# Reading "Mott or superfluid?" and the photon amplitude off an energy plot

You can get both from the lowest point of an energy curve: the decision from whether it sits at zero drive, the number from how far out it lies. I'll use a lattice with $z\kappa=0.155g$ as the example.

The model is a lattice of optical cavities, each holding one two-level atom. Here $g$ is the photon-atom coupling, $\kappa$ the photon hopping and $z$ the number of neighbours. The chemical potential $\mu$ sits $0.7g$ below the photon frequency $\omega$ ($\hbar=1$). Without hopping, each site then holds exactly one excitation: a Mott state. The question is whether hopping gives the photons a shared average amplitude $\psi$, which would make the lattice a superfluid.

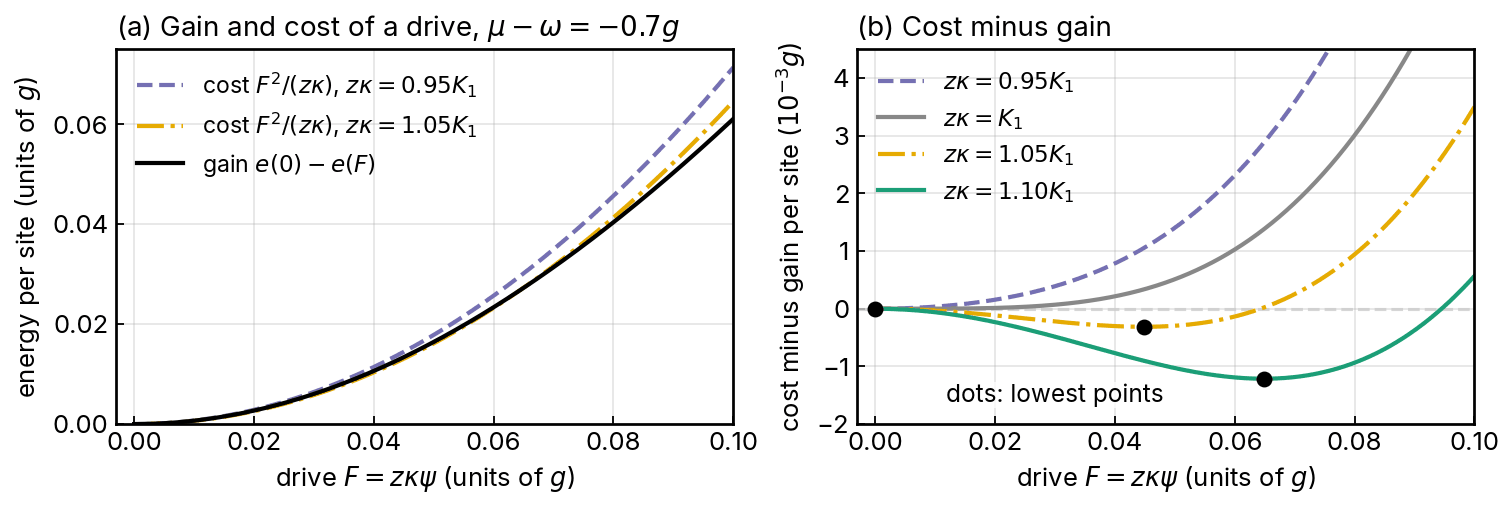

## The decision: is the lowest point at zero?

**Start with the black curve in (a).** If the neighbours have amplitude $\psi$, they drive a site with strength $F=z\kappa\psi$. The site responds by lowering its energy from $e(0)$ to $e(F)$. That is the gain.

**Now add the coloured curves.** The gain alone counts each bond's energy twice, once from each end. The correction is the cost, $z\kappa\psi^2=F^2/(z\kappa)$. Stronger hopping makes a given drive cheaper, because a smaller $\psi$ is enough to produce it.

The cost is an exact parabola, so one point fixes it, and the far end gives the best reading. The dashed curve reaches about $0.071g$ at $F=0.10g$, so

$$z\kappa=\frac{(0.10g)^2}{0.071g}\approx0.141g,\qquad K_1\approx\frac{0.141g}{0.95}\approx0.148g.$$

$K_1$ is the hopping at which cost and gain have equal curvature at $F=0$. Your lattice has $0.155/0.148\approx1.05$, so it belongs to the yellow curve.

**Panel (b) subtracts the two.** In (a), yellow and black nearly coincide over most of the range; here their difference has its own scale. Follow yellow away from $F=0$: it dips below zero, so a finite amplitude lowers the energy. Decision: superfluid. The dashed curve climbs all the way, so its lowest point is $F=0$: Mott. Nothing lower hides beyond the frame, because the gain falls ever further behind the parabola.

This is a mean-field decision: every site is treated as uncorrelated with its neighbours, at zero temperature and without photon loss. Correlations could shift the true boundary.

## The number: how large is the amplitude?

**Use the dots.** Drop from the black dot on the yellow curve to the horizontal axis and divide your reading by $z\kappa=0.155g$. Since $\psi=F/(z\kappa)$, you should get a little under 0.3. That is a sizeable amplitude for a hopping only 5% past the threshold.

**The grey curve explains why.** At $z\kappa=K_1$ the $F^2$ terms cancel, and what remains starts as $F^4$. Check it: between $F=0.04g$ and $0.08g$, grey climbs from about 0.2 to 3 on the vertical scale. That is a factor of roughly 15, where a pure fourth power would give 16.

Changing the hopping changes only the $F^2$ term, so near the threshold every curve in (b) is approximately

$$-aF^2+bF^4,\qquad a=\frac{1}{K_1}-\frac{1}{z\kappa},$$

with the same $b$. For $a>0$, setting the derivative to zero gives $F^2=a/(2b)$. The minimum moves out as $\sqrt a$, which rises steeply at first.

You can test this with the dot on the green curve. Going from $1.05K_1$ to $1.10K_1$ multiplies $a$ by

$$\frac{1-1/1.10}{1-1/1.05}\approx1.91,$$

so $F$ should grow by $\sqrt{1.91}\approx1.38$. Divide this dot's $F$ by your yellow-curve reading: you'll find slightly more, because terms beyond $F^4$ are starting to matter.

The same rule gives you a curve that isn't drawn. At $z\kappa=1.02K_1$, $a$ is 0.41 times its yellow value, so multiply your yellow-curve reading by $\sqrt{0.41}\approx0.64$. That puts the minimum near $F=0.03g$, and dividing by $z\kappa\approx0.151g$ gives $\psi\approx0.2$. Just 2% past the threshold, the amplitude is already about two thirds of what it is at 5%.